Three trapped atoms with harmonic pair forces

Three spin-polarised Li-6 atoms of mass m move along x in a trap of angular frequency ω. They are identical fermions in one spin state, so their spatial wavefunction is antisymmetric. Assume a model spring of constant k between each pair, with k > 0 attractive:

H = Σᵢ [pᵢ²/(2m) + mω²xᵢ²/2] + (k/2) Σ′ (xᵢ − xⱼ)²,

where Σ′ counts each pair once. Three is the smallest particle number with more than one relative mode.

Step 1. Predict: which motion does not feel the springs?

Rigid translation stretches none of them. Separate it with the orthonormal coordinates

q₀ = (x₁ + x₂ + x₃)/√3,
q₁ = (x₁ − x₂)/√2,
q₂ = (x₁ + x₂ − 2x₃)/√6.

Then Σ xᵢ² = q₀² + q₁² + q₂² and Σ′ (xᵢ − xⱼ)² = 3(q₁² + q₂²). H splits into three oscillators of mass m. The centre-of-mass mode q₀ keeps frequency ω, while q₁ and q₂ share

W = √(ω² + 3k/m).

For W² > 0 the lowest state is

G = exp{−m[ωq₀² + W(q₁² + q₂²)]/(2ħ)}.

G is symmetric under exchange, so bosons of the same mass would have E₀(B) = ħω/2 + ħW.

Step 2. Predict: how many quanta does antisymmetry add?

Exchanges leave q₀ unchanged, so the relative motion must supply the sign change. A state with n relative quanta is G times a polynomial of degree n in q₁ and q₂. An antisymmetric polynomial vanishes whenever two positions coincide, so it contains the factor

Δ = (x₁ − x₂)(x₁ − x₃)(x₂ − x₃) = q₁(3q₂² − q₁²)/√2.

Hence n ≥ 3. Since Δ is homogeneous and has zero Laplacian, ΔG is an eigenstate with n = 3:

E₀(F) = ħω/2 + 4ħW.

Step 3. Predict: does attraction raise or lower the energy?

It increases W and therefore raises the energy. Take m = 6.015 amu, ω/2π = 1 kHz and three assumed couplings. The model gives:

| k/(mω²) | W/ω | E₀(B)/h in kHz | E₀(F)/h in kHz |
|---|---|---|---|
| −0.25 | 0.500 | 1 | 2.50 |
| 0 | 1 | 1.50 | 4.50 |
| 1 | 2 | 2.50 | 8.50 |

Step 4. Predict: what changes for N particles in D dimensions?

With centre of mass R = Σ rᵢ/N, we have Σ′ (rᵢ − rⱼ)² = N Σ rᵢ² − N²R². The potential becomes

(mW²/2) Σ rᵢ² − kN²R²/2, with W = √(ω² + Nk/m).

The first term describes independent particles at frequency W. The second returns the centre of mass, of mass Nm, to frequency ω and leaves N − 1 modes per direction at W. Exchange symmetry does not restrict R, so the ground energy is the independent-particle value minus (D/2)ħ(W − ω):

E₀(B) = (D/2)ħ[ω + (N − 1)W],
E₀(F) = Eshell(W) − (D/2)ħ(W − ω).

Here Eshell(W) sums the N lowest single-particle energies at frequency W, with one fermion per state.

For N = 3 and D = 1, Eshell = (1/2 + 3/2 + 5/2)ħW = 9ħW/2, and both formulas reproduce Steps 1 and 2. In the last table row, Eshell/h = 9 kHz, and subtracting 0.500 kHz gives 8.50 kHz again.

Step 5. Predict: how much repulsion can the trap hold?

At k = −mω²/N, W vanishes and the relative motion is free. Below that value the relative potential is inverted and the energy has no lower bound. Bound states therefore require k > −mω²/N, which for our three atoms means k > −1.31 × 10⁻¹⁹ N/m.

Step 3 is extended in the plot, which follows both ground energies of the three atoms from the limit k/(mω²) = −1/3 into the attractive range, at fixed ω/2π = 1 kHz. Both rise with k, and the fermions lie above the bosons by the three relative quanta, 3ħW, that antisymmetry adds. Toward the limit on the left, W vanishes and the curves meet at the centre-of-mass energy, E₀/h = 0.500 kHz.

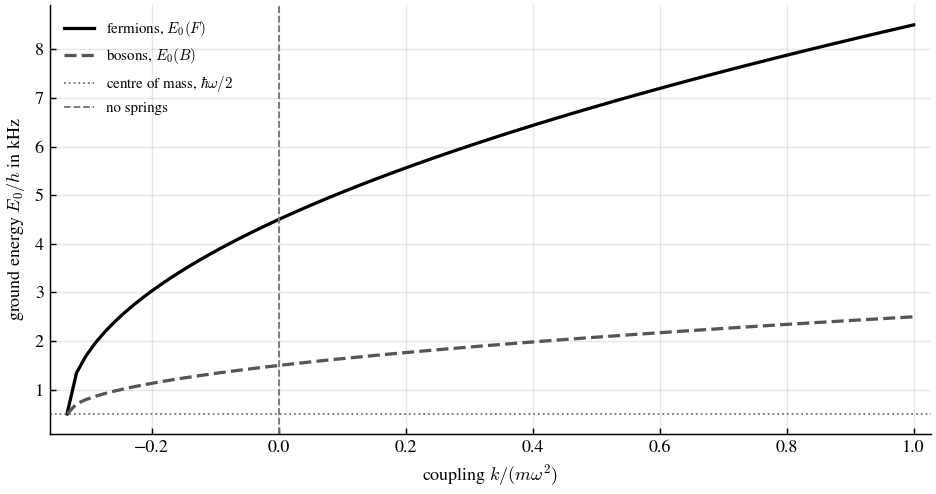

